Dear colleague,

The mass-velocity and Darwin corrections to the energy of an electron in a molecule reduce to closed formulas when the orbital is built from s Gaussians. I derive these formulas below so that you can check each step, and then evaluate them for a hydrogen atom described by its best single Gaussian.

## 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in bohr and energies in hartree, and the speed of light is $1/\alpha$, where $\alpha$ is the fine-structure constant. The rest energy of the electron is subtracted throughout.

My first premise is that one electron moves in the field of fixed point nuclei with charges $Z_C$ at positions $\mathbf C$, with no external field. Its nonrelativistic Hamiltonian is

$$H_0=\frac{p^2}{2}+V,\qquad V(\mathbf r)=-\sum_C\frac{Z_C}{|\mathbf r-\mathbf C|},\qquad \mathbf p=-i\nabla. \tag{1}$$

My second premise is that relativity enters through the one-electron Breit–Pauli operator, the term of order $\alpha^2$ in the Foldy–Wouthuysen reduction of the Dirac equation:

$$H_1=-\frac{\alpha^2}{8}p^4+\frac{\alpha^2}{8}\nabla^2V+\frac{\alpha^2}{4}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p). \tag{2}$$

Here $\boldsymbol\sigma$ is the vector of Pauli matrices, and the three terms are the mass-velocity, Darwin and spin–orbit operators. Nuclear motion, radiative corrections and higher orders in $\alpha^2$ lie outside this model.

My third premise is that the state is a real, normalised orbital $\psi$, determined from $H_0$, times a spin function, and that its relativistic shift $\Delta E$ is the expectation value of $H_1$. For a nondegenerate eigenfunction of $H_0$ this is first-order perturbation theory. For an optimised Gaussian I justify it in section 7.

You can recover the first term of (2) by expanding the relativistic kinetic energy for $\alpha p<1$:

$$\frac{\sqrt{1+\alpha^2p^2}-1}{\alpha^2}=\frac{p^2}{2}-\frac{\alpha^2p^4}{8}+O(\alpha^4p^6).$$

The second term is simplified by Poisson's equation for a point charge, $\nabla^2|\mathbf r-\mathbf C|^{-1}=-4\pi\delta(\mathbf r-\mathbf C)$, which gives $\nabla^2V=4\pi\sum_CZ_C\,\delta(\mathbf r-\mathbf C)$.

The third term drops out of the expectation value. Each component of $\nabla V\times\mathbf p$ is Hermitian, so its expectation value is real. It is also $-i$ times a real operator, so its expectation value in a real orbital is imaginary. A number that is both real and imaginary is zero, and we are left with

$$\Delta E=E_{\rm mv}+E_{\rm D},\qquad E_{\rm mv}=-\frac{\alpha^2}{8}\langle p^4\rangle,\qquad E_{\rm D}=\frac{\pi\alpha^2}{2}\sum_CZ_C\,\psi(\mathbf C)^2. \tag{3}$$

I define the fourth moment of the momentum as the squared norm of $p^2\psi$:

$$\langle p^4\rangle=\int(\nabla^2\psi)^2\,d^3r. \tag{4}$$

For a sum of Gaussians, two integrations by parts turn (4) into $\int\psi\,\nabla^4\psi\,d^3r$, because the functions are smooth and the surface terms vanish at infinity. The form (4) also applies to the cusped hydrogenic orbital of section 8. By (3) and (4), the mass-velocity term lowers the energy, while the Darwin term is positive or zero.

## 2. The product of two Gaussians

Take two s Gaussians with exponents $a,b>0$, centred at $\mathbf A$ and $\mathbf B$:

$$g_a(\mathbf r)=N_a\,e^{-a|\mathbf r-\mathbf A|^2},\qquad g_b(\mathbf r)=N_b\,e^{-b|\mathbf r-\mathbf B|^2},\qquad N_a=\left(\frac{2a}{\pi}\right)^{3/4},$$

with $N_b$ defined likewise. The Gaussian integral $\int e^{-\gamma r^2}d^3r=(\pi/\gamma)^{3/2}$, valid for $\gamma>0$, shows that each function is normalised to one. I write $\langle a|O|b\rangle=\int g_a\,O\,g_b\,d^3r$ for the matrix element of an operator $O$, and I abbreviate

$$\gamma=a+b,\qquad \mu=\frac{ab}{a+b},\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{a+b},\qquad R=|\mathbf A-\mathbf B|.$$

To combine the two exponents, expand the squares and complete the square in $\mathbf r$:

$$a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2=\gamma|\mathbf r-\mathbf P|^2+aA^2+bB^2-\gamma P^2.$$

The part that does not contain $\mathbf r$ is

$$\frac{(a+b)(aA^2+bB^2)-|a\mathbf A+b\mathbf B|^2}{a+b}=\frac{ab\,(A^2+B^2-2\mathbf A\cdot\mathbf B)}{a+b}=\mu R^2.$$

The product is therefore a single Gaussian centred at $\mathbf P$, a point on the segment joining the two centres:

$$g_ag_b=N_aN_b\,e^{-\mu R^2}\,e^{-\gamma|\mathbf r-\mathbf P|^2}. \tag{5}$$

Integrating (5) over all space gives the overlap,

$$S=\langle a|b\rangle=S_0\,e^{-\mu R^2},\qquad S_0=N_aN_b\left(\frac{\pi}{\gamma}\right)^{3/2}=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}. \tag{6}$$

Using (6) to eliminate the normalisation constants from (5), I obtain the product as the overlap times a distribution of unit integral:

$$g_ag_b=S\left(\frac{\gamma}{\pi}\right)^{3/2}e^{-\gamma|\mathbf r-\mathbf P|^2}. \tag{7}$$

## 3. The mass-velocity integral

The function $g_b$ depends on $\mathbf r$ and $\mathbf B$ through their difference, so $\nabla g_b=-\nabla_{\mathbf B}\,g_b$. Applying this twice removes the sign, and $p^2g_b=-\nabla_{\mathbf B}^2\,g_b$. Derivatives with respect to $\mathbf B$ may be taken outside the integral over $\mathbf r$. The reason is that every such derivative of the integrand is a polynomial times a Gaussian, and so has an integrable bound when $\mathbf B$ ranges over a bounded region. Hence

$$\langle a|p^2|b\rangle=-\nabla_{\mathbf B}^2S,\qquad \langle a|p^4|b\rangle=\nabla_{\mathbf B}^2\nabla_{\mathbf B}^2S. \tag{8}$$

The overlap depends on $\mathbf B$ through the distance $R$. On a function of this distance the Laplacian acts as $d^2/dR^2+(2/R)\,d/dR$. Put $f=e^{-\mu R^2}$ and let a prime denote $d/dR$. Then $f'=-2\mu Rf$ and $f''=(4\mu^2R^2-2\mu)f$, so that

$$\nabla_{\mathbf B}^2f=uf,\qquad u=4\mu^2R^2-6\mu. \tag{9}$$

The first part of (8) now gives twice the kinetic-energy integral:

$$\langle a|p^2|b\rangle=S\,(6\mu-4\mu^2R^2). \tag{10}$$

For the second Laplacian I use the product rule,

$$\nabla_{\mathbf B}^2(uf)=f\,\nabla_{\mathbf B}^2u+2u'f'+u\,\nabla_{\mathbf B}^2f.$$

Since $u'=8\mu^2R$ and $u''=8\mu^2$, the three contributions are

$$f\,\nabla_{\mathbf B}^2u=24\mu^2f,\qquad 2u'f'=-32\mu^3R^2f,$$

$$u\,\nabla_{\mathbf B}^2f=u^2f=(36\mu^2-48\mu^3R^2+16\mu^4R^4)\,f.$$

Adding them and multiplying by $S_0$ gives the first result:

$$\boxed{\langle a|p^4|b\rangle=S\,\bigl(60\mu^2-80\mu^3R^2+16\mu^4R^4\bigr)} \tag{11}$$

The matrix element of the mass-velocity operator is $-\alpha^2/8$ times this. Because $S$, $\mu$ and $R$ are unchanged when the two Gaussians are exchanged, (11) is symmetric.

You can read the sign of (11) from the quadratic $60-80x+16x^2$ in $x=\mu R^2$, whose roots are $x=(5\pm\sqrt{10})/2$. The integral is negative between these roots and positive outside them. An element between two different centres can thus have either sign, although the expectation value (4) of a whole orbital is positive.

## 4. A second route through momentum space

In momentum space $p^4$ is multiplication by $k^4$, which lets you check the coefficients of (11) without the product rule. With the convention $\tilde g(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}g(\mathbf r)\,d^3r$, the Fourier transform of our Gaussian is

$$\tilde g_a(\mathbf k)=(2\pi a)^{-3/4}\,e^{-k^2/(4a)}\,e^{-i\mathbf k\cdot\mathbf A}.$$

In the product $\tilde g_a^*\tilde g_b$ the exponents combine through $1/a+1/b=1/\mu$. The phase $e^{i\mathbf k\cdot(\mathbf A-\mathbf B)}$ averages over directions to $\sin(kR)/(kR)$. For $R>0$, Parseval's theorem then gives

$$\langle a|p^4|b\rangle=\frac{4\pi}{(4\pi^2ab)^{3/4}\,R}\int_0^\infty k^5\sin(kR)\,e^{-k^2/(4\mu)}\,dk. \tag{12}$$

The remaining integral follows from the cosine transform of a Gaussian,

$$\int_0^\infty\cos(kR)\,e^{-k^2/(4\mu)}\,dk=\sqrt{\pi\mu}\;e^{-\mu R^2}.$$

Apply $-d^5/dR^5$ to both sides. On the left, $\cos(kR)$ becomes $k^5\sin(kR)$. On the right, Rodrigues' formula for the Hermite polynomials gives $\sqrt{\pi\mu}\,\mu^{5/2}H_5(y)\,e^{-y^2}$, where $y=\sqrt\mu\,R$ and $H_5(y)=32y^5-160y^3+120y$. The prefactor in (6) can be written as $S_0=8(\pi\mu)^{3/2}(4\pi^2ab)^{-3/4}$, so (12) becomes

$$\langle a|p^4|b\rangle=S\mu^2\,\frac{H_5(y)}{2y}=S\mu^2\,(60-80y^2+16y^4).$$

This is (11) again, and the case $R=0$ follows by continuity.

## 5. The Darwin integral

The delta function picks out the value of the product $g_ag_b$ at the nucleus. Setting $\mathbf r=\mathbf C$ in (7) gives the second result:

$$\boxed{\langle a|\delta(\mathbf r-\mathbf C)|b\rangle=S\left(\frac{a+b}{\pi}\right)^{3/2}\exp\!\bigl[-(a+b)\,|\mathbf P-\mathbf C|^2\bigr]} \tag{13}$$

The matrix element of the Darwin operator is obtained by multiplying (13) by $\pi\alpha^2Z_C/2$ and summing over the nuclei. Every factor in (13) is positive. For a fixed pair of Gaussians the integral is largest when the nucleus lies at $\mathbf P$, and it falls by a factor $e$ at the distance $(a+b)^{-1/2}$ from that point.

As a check, place the nucleus at the centre of the first Gaussian, $\mathbf C=\mathbf A$. Then $|\mathbf P-\mathbf A|=bR/\gamma$, and the total exponent in (13), including the one inside $S$, is $-(\mu+b^2/\gamma)R^2=-bR^2$. The integral becomes $N_aN_b\,e^{-bR^2}$, which is $g_a(\mathbf A)\,g_b(\mathbf A)$ read directly from the definitions.

## 6. From the integrals to an energy shift

Let the molecular orbital be $\psi=\sum_ic_i\,g_i$, where the $g_i$ are normalised s Gaussians and the real coefficients satisfy $\sum_{ij}c_ic_jS_{ij}=1$. I attach the indices $ij$ to the quantities $S$, $\mu$, $\gamma$, $R$ and $\mathbf P$ of each pair. Inserting (11) and (13) into (3) gives

$$E_{\rm mv}=-\frac{\alpha^2}{8}\sum_{ij}c_ic_jS_{ij}\,\bigl(60\mu_{ij}^2-80\mu_{ij}^3R_{ij}^2+16\mu_{ij}^4R_{ij}^4\bigr),$$

$$E_{\rm D}=\frac{\pi\alpha^2}{2}\sum_CZ_C\sum_{ij}c_ic_jS_{ij}\left(\frac{\gamma_{ij}}{\pi}\right)^{3/2}e^{-\gamma_{ij}|\mathbf P_{ij}-\mathbf C|^2}.$$

The integrals (11) and (13) hold for all positive exponents and all positions of the centres. Their interpretation as an energy shift rests on the three premises of section 1.

For a single normalised Gaussian, put $b=a$ and $\mathbf B=\mathbf A$. Then $S=1$, $R=0$, $\mu=a/2$, $\gamma=2a$ and $\mathbf P=\mathbf A$. Equations (10), (11) and (13) reduce to

$$\langle p^2\rangle=3a,\qquad \langle p^4\rangle=15a^2,\qquad \psi(\mathbf A)^2=\left(\frac{2a}{\pi}\right)^{3/2}. \tag{14}$$

You can confirm the middle value from the definition (4). With $r$ measured from the centre, the differentiation that led to (9) gives $\nabla^2g_a=(4a^2r^2-6a)\,g_a$. The moments of the density $g_a^2$ are $\langle r^2\rangle=3/(4a)$ and $\langle r^4\rangle=15/(16a^2)$. Therefore

$$\langle p^4\rangle=16a^4\langle r^4\rangle-48a^3\langle r^2\rangle+36a^2=(15-36+36)\,a^2=15a^2.$$

## 7. The best single Gaussian for a one-electron atom

Now take one nucleus of charge $Z$ at the origin and centre the Gaussian on it. The Coulomb attraction requires

$$\left\langle\frac1r\right\rangle=4\pi\left(\frac{2a}{\pi}\right)^{3/2}\int_0^\infty r\,e^{-2ar^2}\,dr=2\sqrt{\frac{2a}{\pi}},$$

where the radial integral equals $1/(4a)$. Together with (14), this gives the nonrelativistic energy

$$E_0(a)=\frac{3a}{2}-2Z\sqrt{\frac{2a}{\pi}}. \tag{15}$$

Its derivative is $3/2-Z\sqrt{2/(\pi a)}$, and its second derivative is positive for every $a>0$. The zero of the first derivative is thus the minimum:

$$a_*=\frac{8Z^2}{9\pi},\qquad E_0(a_*)=\frac{4Z^2}{3\pi}-\frac{8Z^2}{3\pi}=-\frac{4Z^2}{3\pi}. \tag{16}$$

For an arbitrary exponent, (3) and (14) give the two corrections as

$$E_{\rm mv}(a)=-\frac{15}{8}\,\alpha^2a^2,\qquad E_{\rm D}(a)=\sqrt{\frac2\pi}\;\alpha^2Z\,a^{3/2}. \tag{17}$$

The sum $E_0+E_{\rm mv}+E_{\rm D}$ has no global minimum, because the negative term in $a^2$ outgrows all the others as $a\to\infty$. For sufficiently small $\alpha$ it does have a local minimum near $a_*$. Since the second derivative of $E_0$ is positive there, the implicit function theorem places this minimum at $a_*+O(\alpha^2)$. Since the first derivative of $E_0$ vanishes at $a_*$, that displacement changes the energy at order $\alpha^4$. To order $\alpha^2$, the shift of the local minimum is therefore (17) evaluated at $a_*$, as the third premise prescribes.

At the optimum, $2a_*/\pi=(4Z/3\pi)^2$, so the moment and the central density in (14) are

$$\langle p^4\rangle=\frac{320\,Z^4}{27\pi^2},\qquad \psi(0)^2=\frac{64\,Z^3}{27\pi^3}.$$

Multiplying the first by $-\alpha^2/8$ and the second by $\pi\alpha^2Z/2$, I find

$$E_{\rm mv}=-\frac{40\,\alpha^2Z^4}{27\pi^2},\qquad E_{\rm D}=\frac{32\,\alpha^2Z^4}{27\pi^2},\qquad \Delta E=-\frac{8\,\alpha^2Z^4}{27\pi^2}. \tag{18}$$

The Darwin term cancels four fifths of the mass-velocity term.

To see how the result depends on the exponent, write $a=\lambda a_*$. Equations (15) and (17) become

$$\frac{E_0(a)}{E_0(a_*)}=2\sqrt\lambda-\lambda,\qquad \frac{\Delta E(a)}{\Delta E(a_*)}=5\lambda^2-4\lambda^{3/2}.$$

For $\lambda=1+\epsilon$, the first ratio is $1-\epsilon^2/4+O(\epsilon^3)$ and the second is $1+4\epsilon+O(\epsilon^2)$. A small change of the exponent thus affects the nonrelativistic energy in second order and the relativistic shift in first order. At $\lambda=16/25$ the shift vanishes altogether, while the nonrelativistic energy retains $24/25$ of its optimal value.

The plot below shows both ratios against $\lambda$; neither depends on $Z$. You can see that the nonrelativistic ratio is flat at its maximum, $\lambda=1$, where the ratio of the shifts rises steeply. The latter crosses zero at $\lambda$ = 0.64 and is negative for smaller exponents, where the Darwin term outweighs the mass-velocity term and the shift raises the energy.

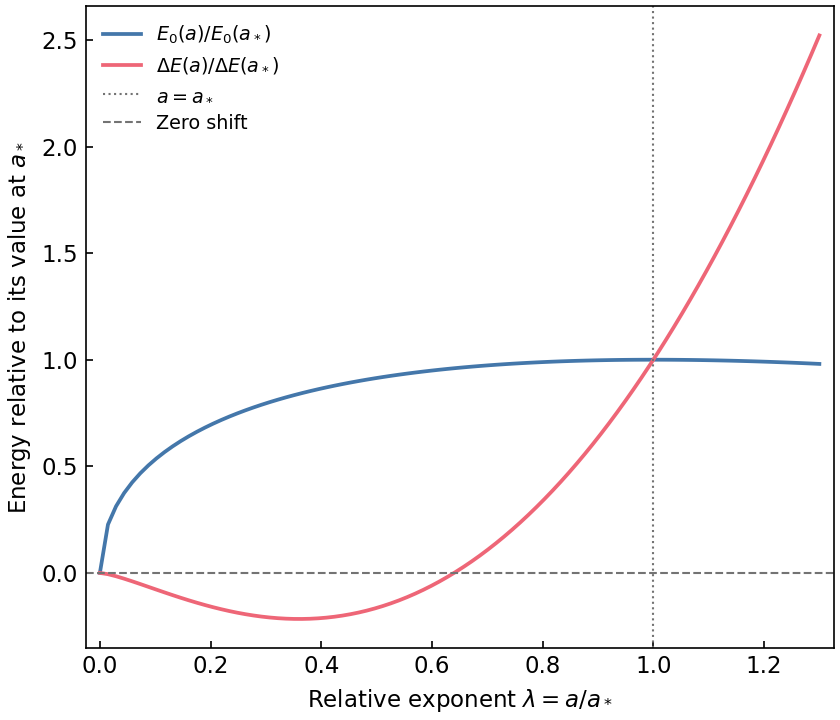

## 8. The hydrogenic ground state as a reference

The ground state of $H_0$ for the same nucleus is $\psi_{1s}=(Z^3/\pi)^{1/2}e^{-Zr}$, with energy $-Z^2/2$. Its Laplacian is

$$\nabla^2\psi_{1s}=\left(Z^2-\frac{2Z}{r}\right)\psi_{1s}.$$

The cusp adds no delta function, because the flux of $\nabla\psi_{1s}$ through a sphere about the nucleus tends to zero with the radius. The radial integral $\int_0^\infty r^ne^{-2Zr}dr=n!/(2Z)^{n+1}$ gives $\langle1/r\rangle=Z$ and $\langle1/r^2\rangle=2Z^2$. The definition (4) then yields

$$\langle p^4\rangle=Z^4-4Z^3\left\langle\frac1r\right\rangle+4Z^2\left\langle\frac1{r^2}\right\rangle=5Z^4.$$

The density at the nucleus is $Z^3/\pi$, so (3) gives

$$E_{\rm mv}=-\frac58\,\alpha^2Z^4,\qquad E_{\rm D}=\frac12\,\alpha^2Z^4,\qquad \Delta E=-\frac18\,\alpha^2Z^4. \tag{19}$$

This sum agrees with the expansion of the Dirac ground-state energy for a fixed point nucleus with $Z\alpha<1$:

$$\frac{\sqrt{1-\alpha^2Z^2}-1}{\alpha^2}=-\frac{Z^2}{2}-\frac{\alpha^2Z^4}{8}+O(\alpha^4Z^6).$$

Dividing each entry of (18) by its counterpart in (19) gives one and the same factor, independent of $Z$:

$$\eta=\frac{64}{27\pi^2}. \tag{20}$$

The optimal Gaussian thus underestimates the magnitudes of both corrections in the same proportion, and their partial cancellation leaves the relative error unchanged. By (16), the corresponding ratio of the nonrelativistic energies is $8/(3\pi)$.

## 9. Numbers for the hydrogen atom

For hydrogen, $Z=1$ and the optimal exponent is $a_*=8/(9\pi)$, or 0.2829 bohr$^{-2}$. I convert the energies with $1/\alpha$ = 137.036 and one hartree = 27.2114 eV. The Gaussian column below follows from (14), (16) and (18), and the reference column from section 8.

| Quantity | Optimal Gaussian | Hydrogenic 1s | Ratio |
|---|---|---|---|
| Nonrelativistic energy (eV) | −11.55 | −13.61 | 0.849 |
| $\langle p^4\rangle$ (atomic units) | 1.20 | 5 | 0.240 |
| Density at the nucleus (bohr$^{-3}$) | 0.0764 | 0.318 | 0.240 |
| $E_{\rm mv}$ (meV) | −0.218 | −0.906 | 0.240 |
| $E_{\rm D}$ (meV) | 0.174 | 0.725 | 0.240 |
| $\Delta E$ (meV) | −0.0435 | −0.181 | 0.240 |

In wavenumbers, you would find the level lowered by 0.351 cm$^{-1}$ with the Gaussian and by 1.46 cm$^{-1}$ with the hydrogenic orbital. The Gaussian that recovers 84.9 percent of the nonrelativistic binding energy thus recovers, in accordance with (20), 24.0 percent of the relativistic shift, a little less than a quarter.

With best regards